# Complementary operators and the MPO bond dimension of the ab initio Hamiltonian

## Premises

I take $\ell$ real orthonormal spatial orbitals, hence $n=2\ell$ spin orbitals, and place the spin orbitals on a chain in a fixed order, one per site. With $\{a_p,a_q^\dagger\}=\delta_{pq}$, $\{a_p,a_q\}=0$ and $\hat n_p=a_p^\dagger a_p$, the Hamiltonian without its additive constant is

$$H=\sum_{p,q}t_{pq}\,a_p^\dagger a_q+\sum_{p<q}\sum_{r<s}v_{pqrs}\,a_p^\dagger a_q^\dagger a_s a_r . \tag{1}$$

Here $t_{pq}$ are the one-electron integrals and $v_{pqrs}=\langle pq|rs\rangle-\langle pq|sr\rangle$, where in $\langle pq|rs\rangle$ the orbitals $p$ and $r$ belong to the first electron. The integrals are real and obey

$$t_{pq}=t_{qp},\qquad v_{pqrs}=-v_{qprs}=-v_{pqsr}=v_{rspq}. \tag{2}$$

I use no other property of them: I drop none for being small, and I make no use of spin or point-group symmetry. By (2), the two-electron summand is unchanged under $p\leftrightarrow q$ and under $r\leftrightarrow s$. The sum therefore runs over unordered pairs, and I may choose which member of a pair is written first.

To turn fermion operators into tensor products I use the Jordan–Wigner representation with the string running to the right. In the site basis (empty, occupied),

$$a_p=\mathbb 1^{\otimes(p-1)}\otimes c\otimes Z^{\otimes(n-p)},\qquad c=\begin{pmatrix}0&1\\0&0\end{pmatrix},\quad Z=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

Let $O$ be built from operators on the first $k$ sites, with parity $\pi=0$ or $1$ for an even or odd number of factors, and let $O'$ be built from operators on the remaining sites. Then

$$O\,O'=\tilde O\otimes Z_{\rm right}^{\pi}\tilde O' . \tag{3}$$

The tilde denotes the Jordan–Wigner matrix on the block alone, and $Z_{\rm right}$ is the product of $Z$ over the right block. If $O'$ has parity $\pi'$, the opposite order differs by the sign $(-1)^{\pi\pi'}$. A product of a left and a right operator of definite parities is thus a single tensor product.

A matrix product operator (MPO) is a representation

$$H=\sum_{\alpha_1,\dots,\alpha_{n-1}}W^{[1]}_{\alpha_0\alpha_1}\otimes W^{[2]}_{\alpha_1\alpha_2}\otimes\cdots\otimes W^{[n]}_{\alpha_{n-1}\alpha_n}, \tag{4}$$

in which each entry $W^{[j]}_{\alpha\beta}$ is a $2\times2$ matrix and the end indices $\alpha_0,\alpha_n$ are held fixed. The number $\chi_k$ of values of $\alpha_k$ is the bond dimension at the cut after site $k$. At that cut, (4) writes $H$ as a sum of $\chi_k$ tensor products. I first look for a short sum of this kind, and then show that the sums at neighbouring cuts are linked by site matrices.

For comparison I count what happens if each operator string in (1) gets a term of its own. At the middle cut there are $2\ell^2$ hopping strings that cross. The crossing two-electron strings are all of them less those lying within either half. Together they number

$$N_{\rm cross}=2\ell^2+\binom{2\ell}{2}^2-2\binom{\ell}{2}^2=\tfrac12\ell^2(7\ell^2-6\ell+5). \tag{5}$$

## Splitting the Hamiltonian at one cut

Let $X$ and $Y$ be complementary sets of spin orbitals, and let $H^X$ be (1) with all indices restricted to $X$. Terms with all indices on one side give $H^X+H^Y$. I sort the others by where their indices lie.

**One index of a two-electron term in $X$.** If it belongs to a creator, I call it $p$ and obtain

$$\sum_{p\in X}a_p^\dagger\sum_{q\in Y}\sum_{r<s\in Y}v_{pqrs}\,a_q^\dagger a_sa_r .$$

If it belongs to an annihilator, I obtain the adjoint of this expression, because $(a_p^\dagger a_q^\dagger a_sa_r)^\dagger=a_r^\dagger a_s^\dagger a_qa_p$ and $v_{pqrs}=v_{rspq}$.

**Three indices in $X$.** Now one index lies in $Y$, so this is the previous case with $X$ and $Y$ exchanged.

**Both creators in $X$, both annihilators in $Y$.** These terms give

$$\sum_{p<q\in X}a_p^\dagger a_q^\dagger\sum_{r<s\in Y}v_{pqrs}\,a_sa_r ,$$

and the opposite placement gives the adjoint.

**One creator and one annihilator in $X$.** I call them $p$ and $r$. Moving $a_r$ past the two operators on $Y$ costs two minus signs, which cancel, and leaves

$$\sum_{p,r\in X}a_p^\dagger a_r\sum_{q,s\in Y}v_{pqrs}\,a_q^\dagger a_s .$$

**Hopping across the cut.** These terms are $\sum_{p\in X,\,q\in Y}t_{pq}(a_p^\dagger a_q+a_q^\dagger a_p)$. They fit the form of the first class and also that of the second, and I assign half to each.

In each class the inner sum can be carried out once for every value of the outer indices. This defines the complementary operators of a set $Y$:

$$P^Y_{pq}=\sum_{r<s\in Y}v_{pqrs}\,a_sa_r,\qquad Q^Y_{pr}=\sum_{q,s\in Y}v_{pqrs}\,a_q^\dagger a_s, \tag{6}$$

$$R^Y_p=\tfrac12\sum_{q\in Y}t_{pq}\,a_q+\sum_{q\in Y}\sum_{r<s\in Y}v_{pqrs}\,a_q^\dagger a_sa_r . \tag{7}$$

From (2), $P^Y_{qp}=-P^Y_{pq}$ and $(Q^Y_{pr})^\dagger=Q^Y_{rp}$. With the normal pair operators $A_{pq}=a_p^\dagger a_q^\dagger$ and $B_{pr}=a_p^\dagger a_r$, the classes add up to

$$\begin{aligned}H={}&H^X+H^Y+\sum_{p\in X}\big(a_p^\dagger R^Y_p+\text{h.c.}\big)+\sum_{p\in Y}\big(a_p^\dagger R^X_p+\text{h.c.}\big)\\&+\sum_{p<q\in X}\big(A_{pq}P^Y_{pq}+\text{h.c.}\big)+\sum_{p,r\in X}B_{pr}\,Q^Y_{pr}.\end{aligned} \tag{8}$$

The last sum needs no added adjoint, since the term $(r,p)$ is the adjoint of the term $(p,r)$.

## Counting the terms

Let $X$ hold $k$ spin orbitals. The two block Hamiltonians contribute 2 products to (8). The sums containing $R$ contribute $2k+2(n-k)=2n$. The $AP$ terms and their adjoints contribute $k(k-1)$, and the $BQ$ terms contribute $k^2$. The total is

$$2+2n+k(k-1)+k^2=2+2n+k(2k-1).$$

Raising $k$ by one raises this by $4k+1$. Since (8) holds with either block in the role of $X$, I put the normal pair operators on the smaller side. By (3), the cut after site $k$ then carries

$$\chi_k=2+2n+\kappa(2\kappa-1),\qquad \kappa=\min(k,\,n-k), \tag{9}$$

tensor products. The maximum lies at $\kappa=\ell$:

$$\chi_{\max}=2+4\ell+\ell(2\ell-1)=2\ell^2+3\ell+2 . \tag{10}$$

Presumming has left at most two free orbital indices on any term, which is why the fourth power in (5) has become a square.

## Linking neighbouring cuts

From here on $X=\{1,\dots,k\}$ is the left block and $Y$ is the rest. I attach to $X$ one of two lists of operators. Both lists contain $1$, $H^X$, the $a_p$ and $a_p^\dagger$ with $p\in X$, and the $R^X_p$ and $R_p^{X\dagger}$ with $p\in Y$.

- The normal list N also contains $A_{pq}$ and $A_{pq}^\dagger$ for $p<q$, and $B_{pr}$, with indices in $X$.
- The complementary list C also contains $P^X_{pq}$ and $P_{pq}^{X\dagger}$ for $p<q$, and $Q^X_{pr}$, with indices in $Y$.

I use N for $k\le\ell$ and C for $k>\ell$, so the list at cut $k$ has $\chi_k$ members. Members that vanish keep their place in the list. Both lists are closed under taking adjoints.

Now I add the site $j=k+1$ to form $X'=X\cup\{j\}$. I need each member of the new list as a sum of old members times operators on site $j$. For $1$, $a$, $a^\dagger$, $A$, $A^\dagger$ and $B$ this takes a single product, such as $A_{pj}=a_p^\dagger a_j^\dagger$.

In $P$ the new terms have $j$ as one annihilator, which I take to be the index $r$ of (6):

$$P^{X'}_{pq}=P^X_{pq}+\sum_{s\in X}v_{pqjs}\,a_sa_j . \tag{11}$$

In $Q$ the site $j$ can be the creator, the annihilator or both:

$$Q^{X'}_{pr}=Q^X_{pr}+\sum_{s\in X}\big(v_{pjrs}\,a_j^\dagger a_s+v_{psrj}\,a_s^\dagger a_j\big)+v_{pjrj}\,\hat n_j . \tag{12}$$

In $R$ there is a new one-electron term, and there are three kinds of new two-electron term. If $j$ is the creator and both annihilators lie in $X$, the remaining sum is $P^X_{pj}$. If $j$ is one annihilator and the other two indices lie in $X$, the remaining sum is $Q^X_{pj}$. If $j$ is the creator and also one annihilator, a single sum remains. The two annihilators cannot both be $j$, since $a_j^2=0$. Hence

$$R^{X'}_p=R^X_p+\tfrac12t_{pj}\,a_j+a_j^\dagger P^X_{pj}+Q^X_{pj}\,a_j+\hat n_j\sum_{r\in X}v_{pjrj}\,a_r . \tag{13}$$

For the block Hamiltonian I apply (8) to the two sets $\{j\}$ and $X$, with the normal pair operators on $\{j\}$. A single orbital has no pair $p<q$, its Hamiltonian is $t_{jj}\hat n_j$, and $R^{\{j\}}_p=\tfrac12t_{pj}a_j$. Therefore

$$H^{X'}=H^X+t_{jj}\,\hat n_j+\Big[a_j^\dagger\Big(R^X_j+\tfrac12\sum_{s\in X}t_{js}\,a_s\Big)+\text{h.c.}\Big]+\hat n_j\,Q^X_{jj}. \tag{14}$$

It remains to check that the old list supplies everything on the right of (11)–(14). The labels of the $P$, $Q$ and $R$ that occur there are $j$ or lie beyond $j$, so they all lie in $Y$. If the old list is C, these operators are members of it, up to a sign. If the old list is N, it contains the $R$, and (6) gives the others as linear combinations of its members:

$$P^X_{pq}=\sum_{r<s\in X}v_{pqrs}\,A_{rs}^\dagger,\qquad Q^X_{pr}=\sum_{q,s\in X}v_{pqrs}\,B_{qs}. \tag{15}$$

The steps N→N, C→C and the single switch N→C from $k=\ell$ to $\ell+1$ therefore all close. I move each old member to the left of the operator on site $j$ and apply (3) to the block $X'$. All signs and factors of $Z$ then go into a matrix on site $j$, and the members $O^{(k)}_\alpha$ of the lists satisfy

$$\tilde O^{(k+1)}_\beta=\sum_\alpha\tilde O^{(k)}_\alpha\otimes W^{[k+1]}_{\alpha\beta}. \tag{16}$$

At $k=0$ the identity is the sole nonzero member, and at $k=n$ the list contains $H$. Iterating (16) between these two members gives (4), with the bond dimensions (9).

This construction makes (9) an upper bound on the smallest possible bond dimension. It need not be the smallest: the operators on the first site span a space of dimension 4, whereas $\chi_1=2n+3$.

## Nonzero entries of the site matrices

The cost of using the MPO depends on how many entries of $W^{[k+1]}$ can be nonzero. Let $m=n-k-1$ be the number of sites beyond $j$, and let $b=k(k-1)/2$. From (11)–(14) I read off how many old members enter each new one. When the old list is N, (15) turns each $P$ into $b$ members and each $Q$ into $k^2$.

| New member | How many | N→N | C→C | N→C |
|---|---|---|---|---|
| $1$ | $1$ | $1$ | $1$ | $1$ |
| $H^{X'}$ | $1$ | $k^2+2k+4$ | $2k+5$ | $k^2+2k+4$ |
| $a,\ a^\dagger$ | $2(k+1)$ | $1$ | $1$ | $1$ |
| $R,\ R^\dagger$ | $2m$ | $b+k^2+k+2$ | $k+4$ | $b+k^2+k+2$ |
| $A,\ A^\dagger,\ B$ | $(k+1)(2k+1)$ | $1$ | – | – |
| $P,\ P^\dagger$ | $m(m-1)$ | – | $k+1$ | $b+k$ |
| $Q$ | $m^2$ | – | $2k+2$ | $k^2+2k+1$ |

Multiplying by the second column and adding, I find the number $z_k$ of entries for each kind of step:

$$\begin{aligned}z^{\rm NN}_k&=4+6k+(m+1)(3k^2+k+4),\\z^{\rm CC}_k&=4+6m+(k+1)(3m^2+m+4),\\z^{\rm NC}_k&=k^2+4k+7+m(3k^2+k+4)+\tfrac12m(m-1)k(k+1)+m^2(k+1)^2 .\end{aligned}$$

An N→N or C→C step thus has $O(\ell^3)$ entries. The switch has $O(\ell^4)$, but it occurs once along the chain.

The N→N steps, $k=0,\dots,\ell-1$, sum to $\tfrac54\ell^4-\tfrac56\ell^3+\tfrac{35}4\ell^2+\tfrac{17}6\ell$. The C→C steps are their mirror image under $k\leftrightarrow m$, with $m=0,\dots,\ell-2$. They give the same sum less its last term, which is $3\ell^3-2\ell^2+7\ell+4$. The switch, at $k=\ell$ and $m=\ell-1$, gives $\tfrac32\ell^4+2\ell^3-\tfrac72\ell^2+8\ell+4$. The total is

$$N_W=\sum_{k=0}^{n-1}z_k=4\ell^4-\tfrac83\ell^3+16\ell^2+\tfrac{20}3\ell . \tag{17}$$

I also need the sum of the bond dimensions. For $k=1,\dots,n$, each value $\kappa=1,\dots,\ell-1$ occurs twice, while $\kappa=\ell$ and $\kappa=0$ occur once. So (9) gives

$$S=\sum_{k=1}^{n}\chi_k=\tfrac13\big(4\ell^3+21\ell^2+14\ell\big). \tag{18}$$

Because $\chi_0=\chi_n$, the sum over $k=0,\dots,n-1$ has the same value.

## Cost and memory of a sweep

I take the wavefunction to be a real matrix product state. Each site carries two matrices $M^\sigma$, one for each occupation $\sigma=0,1$, of size at most $D\times D$. A sweep is one pass along the chain that optimises one site at a time. At each site I allow a fixed number $\nu$ of applications of the effective Hamiltonian in an iterative eigensolver. I count multiply–add operations and charge $D^3$ for a matrix product.

With the tensors on either side of site $j=k+1$ orthonormalised towards it, the left and right block states are orthonormal. Minimising the energy over $M^\sigma$ is then an ordinary eigenvalue problem. Let the left environment $E_\alpha$ be the matrix of $\tilde O^{(k)}_\alpha$ between left block states. Let the right environment $F_\beta$ be the matrix, between right block states, of the part of (4) beyond site $j$ with $\alpha_j=\beta$. Writing $W^{\sigma\tau}_{\alpha\beta}$ for the elements of $W^{[j]}_{\alpha\beta}$, I have

$$(H_{\rm eff}M)^\sigma=\sum_{\alpha,\beta,\tau}W^{\sigma\tau}_{\alpha\beta}\,E_\alpha M^\tau F_\beta^{\mathsf T}. \tag{19}$$

I evaluate this in three stages.

1. Forming all $E_\alpha M^\tau$ takes $2\chi_k$ matrix products.
2. Combining them into $G^\sigma_\beta=\sum_{\alpha,\tau}W^{\sigma\tau}_{\alpha\beta}E_\alpha M^\tau$ takes at most $2z_kD^2$ operations. Each list member changes the particle number by a definite amount, so each entry $W_{\alpha\beta}$ is diagonal or proportional to $c$ or $c^\dagger$, and has at most two nonzero elements.
3. Forming $\sum_\beta G^\sigma_\beta F_\beta^{\mathsf T}$ takes $2\chi_{k+1}$ matrix products.

After the site has been optimised and orthonormalised, (16) gives the next left environment:

$$E'_\beta=\sum_\sigma(M^\sigma)^{\mathsf T}G^\sigma_\beta ,$$

with $G$ formed from the new $M$. This has the same three stages and the same cost. The right environments are kept from the preceding pass in the opposite direction, where the mirrored update applies.

Each site therefore needs $\nu+1$ contractions, each costing at most $2(\chi_k+\chi_{k+1})D^3+2z_kD^2$. Summing with (17) and (18) bounds the contractions of a sweep by

$$C=(\nu+1)\big(4SD^3+2N_WD^2\big). \tag{20}$$

The leading powers of $\ell$ in the two terms are $\tfrac{16}3\ell^3D^3$ and $8\ell^4D^2$, each times $\nu+1$. Orthonormalisation by QR decomposition adds $O(\ell D^3)$ per sweep, and the vector operations of the eigensolver add $O(\ell D^2)$. At fixed $\nu$ a sweep thus costs

$$O\big(\ell^3D^3+\ell^4D^2\big).$$

The first term comes from multiplying block matrices, and the second from summing them with integrals as coefficients.

At one site the two environments hold $(\chi_k+\chi_{k+1})D^2$ numbers, and the intermediates of stages 1 and 2 hold twice as many. These working arrays need at most $6\chi_{\max}D^2=O(\ell^2D^2)$ numbers. Keeping one environment at every inner bond for the return pass needs at most $SD^2=O(\ell^3D^2)$ numbers, of which (19) reads two environments at a time. The site matrices need a further $O(\ell^4)$ numbers, independent of $D$.

## Illustration: the π space of pentacene

I take the π space as $\ell$ = 22 spatial orbitals, so that $n$ = 44. The counts need no values of the integrals.

Equation (9) gives bond dimensions of 118, 280 and 586 after 4, 10 and 16 spin orbitals. At the middle cut, (10) gives $\chi_{\max}$ = 1036. This consists of the 2 block Hamiltonians, 88 terms containing $R$, 462 terms containing $P$ or its adjoint, and 484 terms containing $Q$. By (5), 7.89 × 10⁵ operator strings cross the same cut, which is 762 times as many.

Presumming the integrals into complementary operators reduces the number of terms at the middle cut from $N_{\rm cross}$ in (5) to $\chi_{\max}$ in (10), and I plot both against $\ell$ on logarithmic axes. The slopes approach 4 and 2, so the saving keeps growing with the number of orbitals. At the marked value $\ell$ = 22, the gap between the curves is the factor of 762 found for pentacene.

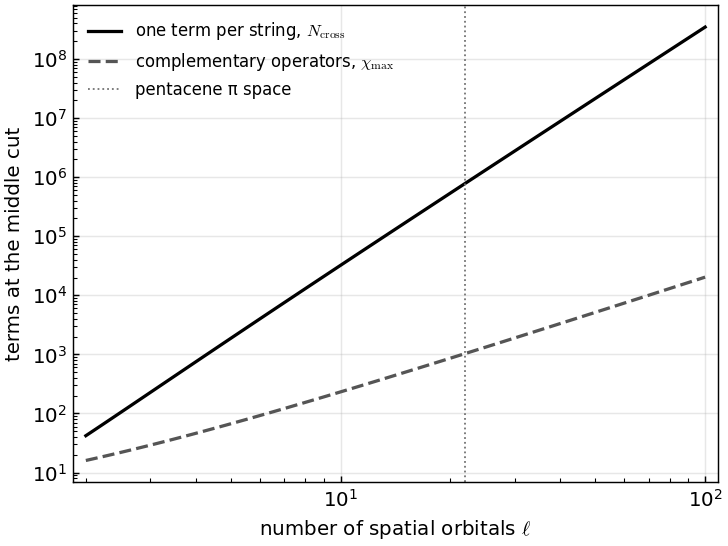

The sums along the chain are $S$ = 17688 and $N_W$ = 9.17 × 10⁵. For a model calculation I assume a state bond dimension $D$ = 1000 and $\nu$ = 10 applications of $H_{\rm eff}$ per site. The two terms of (20) are then 7.78 × 10¹⁴ and 2.02 × 10¹³ multiply–adds, so the contractions of one sweep take at most 7.98 × 10¹⁴. The two terms are equal at $D=N_W/(2S)$ = 25.9, and at the assumed $D$ the $D^3$ term is the larger by a factor of 38.6.

In this model the environment at the middle cut holds at most 1.04 × 10⁹ real numbers, the working arrays at a site at most 6.22 × 10⁹, and the environments stored along the whole chain at most 1.77 × 10¹⁰.